# Response of a hydrogen plasma to excess charge

## Statement

Nonrelativistic electrons and protons, both fermions, interact by Coulomb forces (SI units) in a ball of radius $R$ and volume $V$ in vacuum. Wave functions vanish at the uncharged, nonpolarizable wall. At temperature $T>0$ the canonical free energy is $F=Vf$, and the net charge is $Q=e(N_p-N_e)$. Let $R\to\infty$ with $\min(N_e,N_p)/V\to n>0$ and $Q/V$ bounded.

**Lieb–Lebowitz theorem.** For $Q=0$, $f$ tends to a finite limit $f_0(n,T)$. If $Q/(4\pi R^2)\to\sigma$, zero included, then

$$f\to f_0+u,\qquad u=\lim\frac{Q^2}{2CV}=\frac{3\sigma^2}{2\varepsilon_0},\qquad C=4\pi\varepsilon_0R .$$

If $|Q|/R^2\to\infty$, then $f\to+\infty$.

## Question

A vessel of radius 1 cm holds plasma with $n$ = 1.0 × 10²⁴ m⁻³ at 20000 K and carries 100 nC. Assign it the limiting excess $u$ belonging to its own $\sigma=Q/(4\pi R^2)$. How does $u$ respond to each change in the table, at fixed $n$?

**Reasoning.** The excess is a capacitor's energy per volume, $u\propto Q^2/R^4$. Doubling $Q$ quadruples it; reversing $Q$ or doubling $T$ leaves it unchanged. Doubling $R$ divides it by 16 at fixed $Q$, preserves it at fixed $\sigma$, and multiplies it by $8^2/2^4=4$ at fixed $Q/V$. Continued indefinitely, these three enlargements give $f\to f_0$, $f_0+u$ and $+\infty$.

**Calculation.**

| Change | $Q$ (nC) | $u$ (J/m³) | Ratio to reference |
|---|---|---|---|
| Reference | 100 | 1070 | 1 |
| $Q$ doubled | 200 | 4290 | 4 |
| $Q$ reversed | −100 | 1070 | 1 |
| $T$ doubled | 100 | 1070 | 1 |
| $R$ doubled, $Q$ fixed | 100 | 67.1 | 0.0625 |
| $R$ doubled, $\sigma$ fixed | 400 | 1070 | 1 |
| $R$ doubled, $Q/V$ fixed | 800 | 4290 | 4 |

The reference has 1.49 × 10⁻⁷ excess protons per pair. At this fixed fraction $u\propto R^2$, reaching $nk_BT$ at a radius of 16.0 cm.

What becomes of the excess as the vessel keeps growing? The plot follows $u$ at fixed $n$ and $T$ along the three enlargements, starting from the reference vessel with $R$ = 1 cm and $Q$ = 100 nC. The excess falls as $R^{-4}$ at fixed $Q$, stays at 1070 J/m³ at fixed $\sigma$, and rises as $R^2$ through $nk_BT$ at fixed $Q/V$, corresponding to the limits $f\to f_0$, $f_0+u$ and $+\infty$.

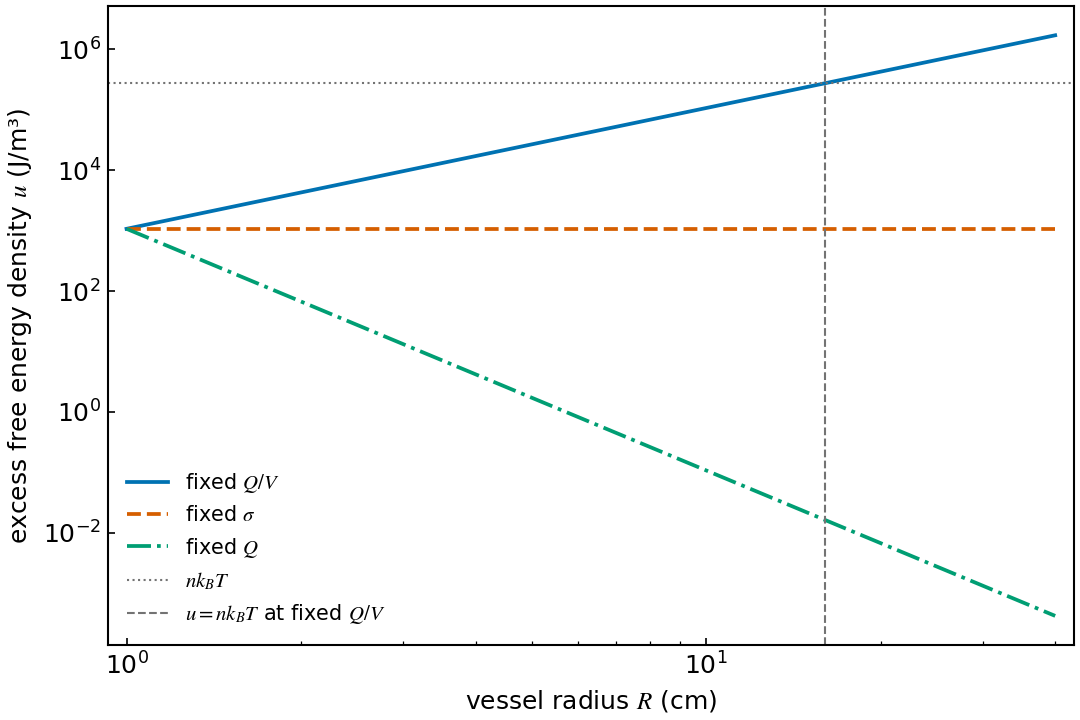

## Proof

**Packing.** For a product of states in disjoint regions, with free energies $F_i$ and mean mutual interaction $W$, the variational principle gives $F\le\sum_iF_i+W$. A ball's canonical state is rotation invariant, so by Newton's theorem its mean charge acts outside as a central point charge. For neutral balls, $W=0$.

**Neutral limit.** Stability of fermionic Coulomb matter (Dyson–Lenard) bounds $f$ below at bounded density; placing one pair in each small ball bounds it above. Choose balls with $f$ within $\delta$ of $\liminf f$. Generations of these, widely different in size, fill all but a fraction $\delta$ of any sufficiently large ball. The leftover pairs, in further neutral balls at bounded density, cost $O(\delta V)$. Thus $\limsup f\le\liminf f+O(\delta)$, and $\delta\to0$ establishes $f_0$.

**Finite $\sigma$.** Spread the excess particles evenly, in separate wave packets, over a rotationally averaged shell of thickness proportional to $R^{1/2}$. Their kinetic energy is $O(R^2)$ and their Coulomb energy $Q^2/(2C)+o(V)$. Just inside the wall, around a neutral core, this shell has $W=0$, so

$$F\le Vf_0+\frac{Q^2}{2C}+o(V).$$

A shell of charge $-Q$ just outside the charged ball instead makes the whole neutral, with $W=-Q^2/C+o(V)$, so

$$Vf_0\le F+\frac{Q^2}{2C}-\frac{Q^2}{C}+o(V).$$

Together these bounds give $f\to f_0+u$.

**Divergence.** Spread $-Q$ uniformly between radii $R$ and $2R$. Then $W\le-Q^2/(2C)$, the shell's Coulomb energy is below $|W|/2$, and its kinetic energy is $O(V)$. Stability of the neutral whole gives $F\ge Q^2/(4C)-O(V)$, so $f\to+\infty$ when $|Q|/R^2\to\infty$.